# Dissolution of a metal pad into stagnant liquid solder

A pad in contact with unsaturated liquid solder gives up metal to the liquid, and its surface recedes. The dissolved metal diffuses away from a boundary that is itself moving, so the concentration field and the position of the boundary have to be found together. The derivation below obtains both from conservation of matter and Fick's law.

## Premises and conventions

The pad surface is planar, and all quantities depend on one coordinate $x$ and on the time $t$ since first contact. The $x$ axis is fixed to the undissolved pad, has its origin at the initial pad surface and points into the liquid. The recession $s(t)$ is counted positive as the pad is consumed, with $s(0)=0$. The pad therefore occupies $x<-s(t)$ and the liquid occupies $x>-s(t)$. A dot denotes a time derivative. Concentrations are in moles per unit volume, and fluxes are positive toward $+x$.

1. **Pad.** The pad is a rigid, pure metal A of concentration $C_p$. It takes up no solder, and no compound layer separates it from the liquid.
2. **Liquid.** The liquid is a solution of A, with concentration $C(x,t)$, in a solder B, with concentration $C_B(x,t)$. Temperature and pressure are uniform and constant.
3. **Equal partial volumes.** The partial molar volumes $V_A$ and $V_B$ in the liquid are constants, and the metal has the same molar volume in the liquid as in the pad: $V_A=1/C_p$.
4. **Transport.** There is no stirring and no flow driven by buoyancy or surface tension. Relative to the volume-average velocity of the liquid, the metal diffuses by Fick's law with a constant interdiffusion coefficient $D$.
5. **Local equilibrium.** For $t>0$ the liquid touching the pad is saturated. Its concentration is the solubility $C_s$, with $0<C_s<C_p$.
6. **Thick, solute-free solder.** The liquid extends to $x\to\infty$ and contains no A at $t=0$.

## Step 1: Balances at the moving interface

Let $N_A$ and $N_B$ be the molar fluxes in the frame of the pad. A component with concentration $C$ and flux $N$ crosses a plane moving at velocity $w$ at the rate $N-Cw$ per unit area. The interface moves at $w=-\dot s$. It stores no material, so this rate is the same on its two sides for each component.

On the pad side both fluxes vanish, the concentration of A is $C_p$ and that of B is zero. On the liquid side the concentration of A is $C_s$. The two balances are

$$C_p\dot s=N_A+C_s\dot s,\qquad 0=N_B+C_B\dot s .$$

The fluxes in the liquid at $x=-s$ are thus

$$N_A=(C_p-C_s)\,\dot s,\qquad N_B=-C_B\,\dot s. \tag{1}$$

A recession $ds$ releases $C_p\,ds$ moles of metal per unit area. Of these, $C_s\,ds$ stay in the saturated liquid that fills the vacated slice, and the remainder has to be carried away. The negative $N_B$ is the solder moving in to fill the rest of that slice.

## Step 2: The volume-average velocity vanishes

Premise 4 excludes imposed flow, but a change of volume on dissolution would still displace the liquid. To evaluate this displacement, define the volume-average velocity

$$u=V_AN_A+V_BN_B .$$

By the definition of partial molar volumes, the two components fill the liquid: $V_AC+V_BC_B=1$. Each component also obeys a continuity equation,

$$\frac{\partial C}{\partial t}+\frac{\partial N_A}{\partial x}=0,\qquad \frac{\partial C_B}{\partial t}+\frac{\partial N_B}{\partial x}=0 .$$

Multiply the first by $V_A$ and the second by $V_B$, and add. The time derivatives combine into the derivative of the constant 1, which leaves $\partial u/\partial x=0$. The velocity $u$ is therefore uniform and can be evaluated at the interface. With Eq. (1),

$$u=\left[V_AC_p-(V_AC_s+V_BC_B)\right]\dot s=(V_AC_p-1)\,\dot s .$$

Premise 3 makes the last bracket zero, so $u=0$ throughout the liquid. No relation between $V_A$ and $V_B$ was needed. Fick's law, $N_A=Cu-D\,\partial C/\partial x$, then reduces to

$$N_A=-D\,\frac{\partial C}{\partial x}. \tag{2}$$

## Step 3: The moving-boundary problem

Inserting Eq. (2) into the continuity equation for A, with $D$ constant, gives the diffusion equation

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2},\qquad x>-s(t). \tag{3}$$

Premises 5 and 6 supply the boundary and initial conditions,

$$C(-s,t)=C_s,\qquad C(\infty,t)=0,\qquad C(x,0)=0\ \ \text{for } x>0. \tag{4}$$

The boundary position is a further unknown and needs a further equation. Equating the two expressions for $N_A$ in Eqs. (1) and (2) provides it:

$$(C_p-C_s)\,\dot s=-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}. \tag{5}$$

This is the Stefan condition of the problem. The concentration falls toward $+x$ when metal diffuses away, and the right side is then positive, as a receding pad requires.

## Step 4: Reduction to one variable

Equations (3) to (5) keep their form when $x$ and $s$ are multiplied by any positive factor $b$ and $t$ by $b^2$. We look for a solution that this rescaling leaves unchanged. Its concentration depends on $x/\sqrt t$, and its recession is proportional to $\sqrt t$:

$$C=C_s\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad s=2\lambda\sqrt{Dt}. \tag{6}$$

Here $\lambda$ is a dimensionless constant still to be determined. In the new variable the interface stands still, at $\eta=-\lambda$.

Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the chain rule gives

$$\frac{\partial C}{\partial t}=-\frac{C_s\,\eta}{2t}\,f',\qquad \frac{\partial^2C}{\partial x^2}=\frac{C_s}{4Dt}\,f'',$$

where a prime denotes $d/d\eta$. Substituting into Eq. (3) and multiplying by $4t/C_s$ removes the time:

$$f''+2\eta f'=0,\qquad f(-\lambda)=1,\qquad f(\infty)=0 .$$

The condition at infinity covers both the far-field and the initial condition in Eq. (4), because $\eta\to\infty$ either as $x\to\infty$ at fixed $t$ or as $t\to0$ at fixed $x>0$.

## Step 5: The concentration profile

Multiplied by $e^{\eta^2}$, the equation for $f$ reads $(e^{\eta^2}f')'=0$. Hence $f'$ is a constant times $e^{-\eta^2}$. We use the error function and its complement,

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}dy,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .$$

The integral of $f'$ that vanishes at infinity is $f=K\operatorname{erfc}\eta$, with a constant $K$. The interface condition requires $K\operatorname{erfc}(-\lambda)=1$. The error function is odd, so $\operatorname{erfc}(-\lambda)=1+\operatorname{erf}\lambda$, and

$$C(x,t)=\frac{C_s}{1+\operatorname{erf}\lambda}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right). \tag{7}$$

The plus sign in the denominator comes from the direction of motion: the interface lies at negative $x$, behind the original surface.

## Step 6: The equation for the recession constant

Differentiating Eq. (7) and setting $\eta=-\lambda$ gives the diffusive flux leaving the interface, while Eq. (6) gives the recession rate:

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{1+\operatorname{erf}\lambda},\qquad \dot s=\lambda\sqrt{\frac Dt}.$$

Both are proportional to $t^{-1/2}$, so one constant $\lambda$ can satisfy Eq. (5) at all $t>0$. Cancelling $\sqrt{D/t}$ leaves

$$(C_p-C_s)\,\lambda=\frac{C_s\,e^{-\lambda^2}}{\sqrt\pi\,(1+\operatorname{erf}\lambda)} .$$

Rearranging gives the result:

$$\boxed{\;s=2\lambda\sqrt{Dt},\qquad \sqrt\pi\,\lambda\,e^{\lambda^2}\,(1+\operatorname{erf}\lambda)=k,\qquad k\equiv\frac{C_s}{C_p-C_s}\;} \tag{8}$$

Call the left side of the equation for $\lambda$ the function $F(\lambda)$. It is negative for $\lambda<0$ and zero at $\lambda=0$. For $\lambda>0$ it is a product of positive, increasing, continuous factors, and it grows without bound. Every $k>0$ therefore has a single root, and that root is positive.

By premise 3, the ratio $\phi=C_s/C_p=V_AC_s$ is the volume fraction of metal in the saturated liquid, and $k=\phi/(1-\phi)$. The solubility thus fixes $\lambda$, and the diffusion coefficient sets the length $\sqrt{Dt}$ that $\lambda$ multiplies.

## Step 7: Check of the total metal balance

The liquid must contain all the metal that the pad has lost. Differentiation with respect to the lower limit, together with the vanishing of both sides at infinity, confirms the integral

$$\int_z^\infty\operatorname{erfc}\eta\,d\eta=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .$$

Applying it to Eq. (7) with $z=-\lambda$ gives the dissolved amount per unit area,

$$\int_{-s}^\infty C\,dx=2\sqrt{Dt}\;C_s\left[\frac{e^{-\lambda^2}}{\sqrt\pi\,(1+\operatorname{erf}\lambda)}+\lambda\right].$$

By Eq. (8) the first term in the bracket equals $\lambda/k$. Since $1+1/k=C_p/C_s$,

$$\int_{-s}^\infty C\,dx=2\lambda\sqrt{Dt}\;C_s\left(1+\frac1k\right)=C_p\,s ,$$

which is the metal content of the consumed layer.

## Step 8: Bounds and the limit of low solubility

Define $\lambda_0=k/\sqrt\pi$ and write Eq. (8) as

$$\lambda=\frac{\lambda_0\,e^{-\lambda^2}}{1+\operatorname{erf}\lambda}.$$

For positive $\lambda$ the factor multiplying $\lambda_0$ is less than 1, so $\lambda<\lambda_0$. That factor also decreases with $\lambda$, so evaluating it at the larger value $\lambda_0$ gives a lower bound:

$$\frac{\lambda_0\,e^{-\lambda_0^2}}{1+\operatorname{erf}\lambda_0}<\lambda<\lambda_0. \tag{9}$$

For small $\lambda$, the expansions $\operatorname{erf}\lambda=2\lambda/\sqrt\pi+O(\lambda^3)$ and $e^{\lambda^2}=1+O(\lambda^2)$ give $F=\sqrt\pi\,\lambda+2\lambda^2+O(\lambda^3)$. Setting $F=k$ and inserting the leading solution $\lambda_0$ in the quadratic term yields

$$\lambda=\frac{k}{\sqrt\pi}\left[1-\frac{2k}{\pi}+O(k^2)\right],\qquad s=2k\sqrt{\frac{Dt}{\pi}}\left[1-\frac{2k}{\pi}+O(k^2)\right]. \tag{10}$$

The leading term overestimates the recession, by Eq. (9), and its relative excess is $2k/\pi$ to first order in $k$.

The recession constant $\lambda$ from Eq. (8) is plotted against its only parameter, $k$, together with the two bounds of Eq. (9) and the two-term expansion of Eq. (10). All four curves merge at low solubility, but as $k$ grows the root rises ever more slowly than $\lambda_0$, while the lower bound and the expansion pass through maxima and fall away from it. At $k=1$, where metal makes up half the volume of the saturated liquid, none of the three is close to the root, and Eq. (8) has to be solved numerically.

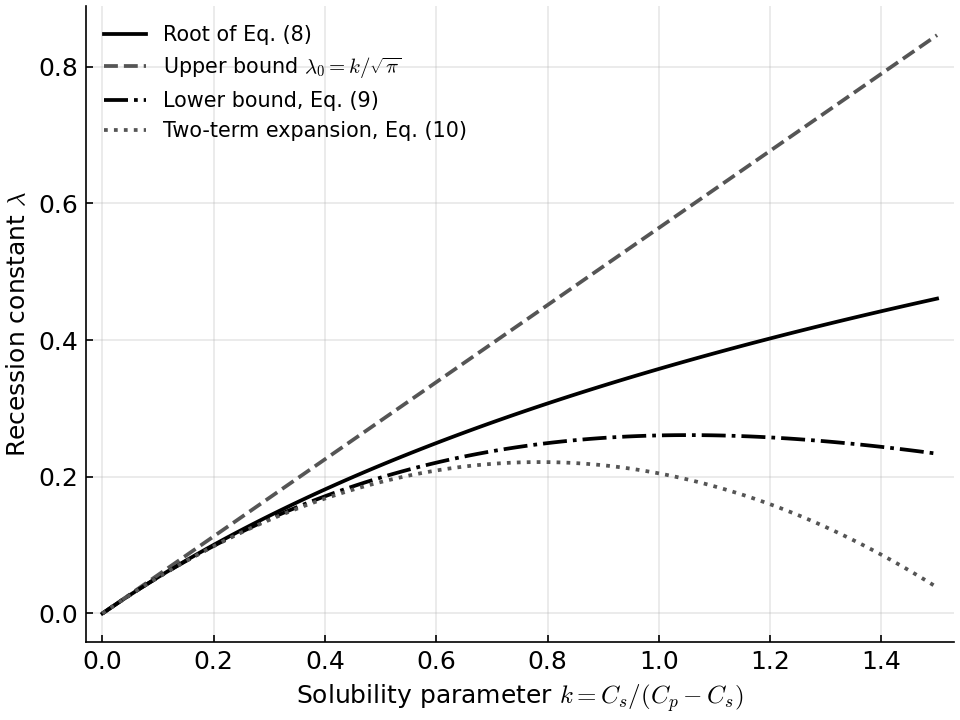

## Consequences and range of validity

Equations (7) and (8) hold under premises 1 to 6 for as long as some pad remains.

**Time to consume a pad.** The thickness $h$ of the pad enters none of Eqs. (3) to (5), so the solution applies until $s=h$. This happens at

$$t_h=\frac{h^2}{4\lambda^2D}. \tag{11}$$

Doubling the pad thickness quadruples this time. The recession rate on the way is $\dot s=s/(2t)$.

**Depth of the enriched liquid.** Let $x_\varepsilon$ be the position at which $C$ has fallen to a chosen fraction $\varepsilon$ of $C_s$. From Eq. (7),

$$x_\varepsilon=2\eta_\varepsilon\sqrt{Dt},\qquad \operatorname{erfc}\eta_\varepsilon=\varepsilon\,(1+\operatorname{erf}\lambda). \tag{12}$$

The ratio $x_\varepsilon/s=\eta_\varepsilon/\lambda$ is independent of time.

**A necessary solder thickness.** Replace premise 6 by a closed, initially solute-free layer of thickness $L$. Its far surface stays in place because $u=0$, so the liquid thickness becomes $L+s$. At concentrations up to saturation it holds at most $C_s(L+s)$ moles of metal per unit area. The metal balance then requires $C_ps\le C_s(L+s)$, or

$$s\le kL. \tag{13}$$

For Eq. (8) to describe a recession $s$ in a finite layer, it is therefore necessary that $L$ be at least $s/k$.

## Numerical illustration: Cu in thick, unstirred Sn

Consider a model of a Cu pad, 10 µm thick, under thick, unstirred liquid Sn at 250 °C. The model obeys premises 1 to 6, including the absence of an intermetallic layer. The temperature enters through two assumed parameters: a diffusion coefficient $D$ of 3 × 10⁻⁹ m²/s and a saturation volume fraction $\phi=C_s/C_p$ of 0.01. The results below belong to this model and are not measured properties of Cu and Sn.

The assumed solubility gives $k$ = 0.010101. Equation (9) places $\lambda$ between 0.0056623 and 0.0056989, and solving Eq. (8) numerically gives $\lambda$ = 0.0056625. The leading term of Eq. (10) exceeds this root by 0.64 %. For a threshold $\varepsilon$ = 0.01, Eq. (12) gives $\eta_\varepsilon$ = 1.82.

| Time $t$ (s) | Recession $s$ (µm) | Rate $\dot s$ (nm/s) | Enriched depth $x_\varepsilon$ (mm) | Necessary solder thickness $s/k$ (mm) |
|---|---|---|---|---|
| 15 | 2.40 | 80.1 | 0.772 | 0.238 |
| 60 | 4.80 | 40.0 | 1.54 | 0.476 |
| 240 | 9.61 | 20.0 | 3.09 | 0.951 |

Each fourfold increase in time doubles the recession and halves the rate. At every time the enriched liquid reaches 321 times as far from the original surface as the pad has receded. After 60 s the model pad has lost 4.80 µm, or 48.0 % of its thickness, and by Eq. (11) it is consumed after 260 s.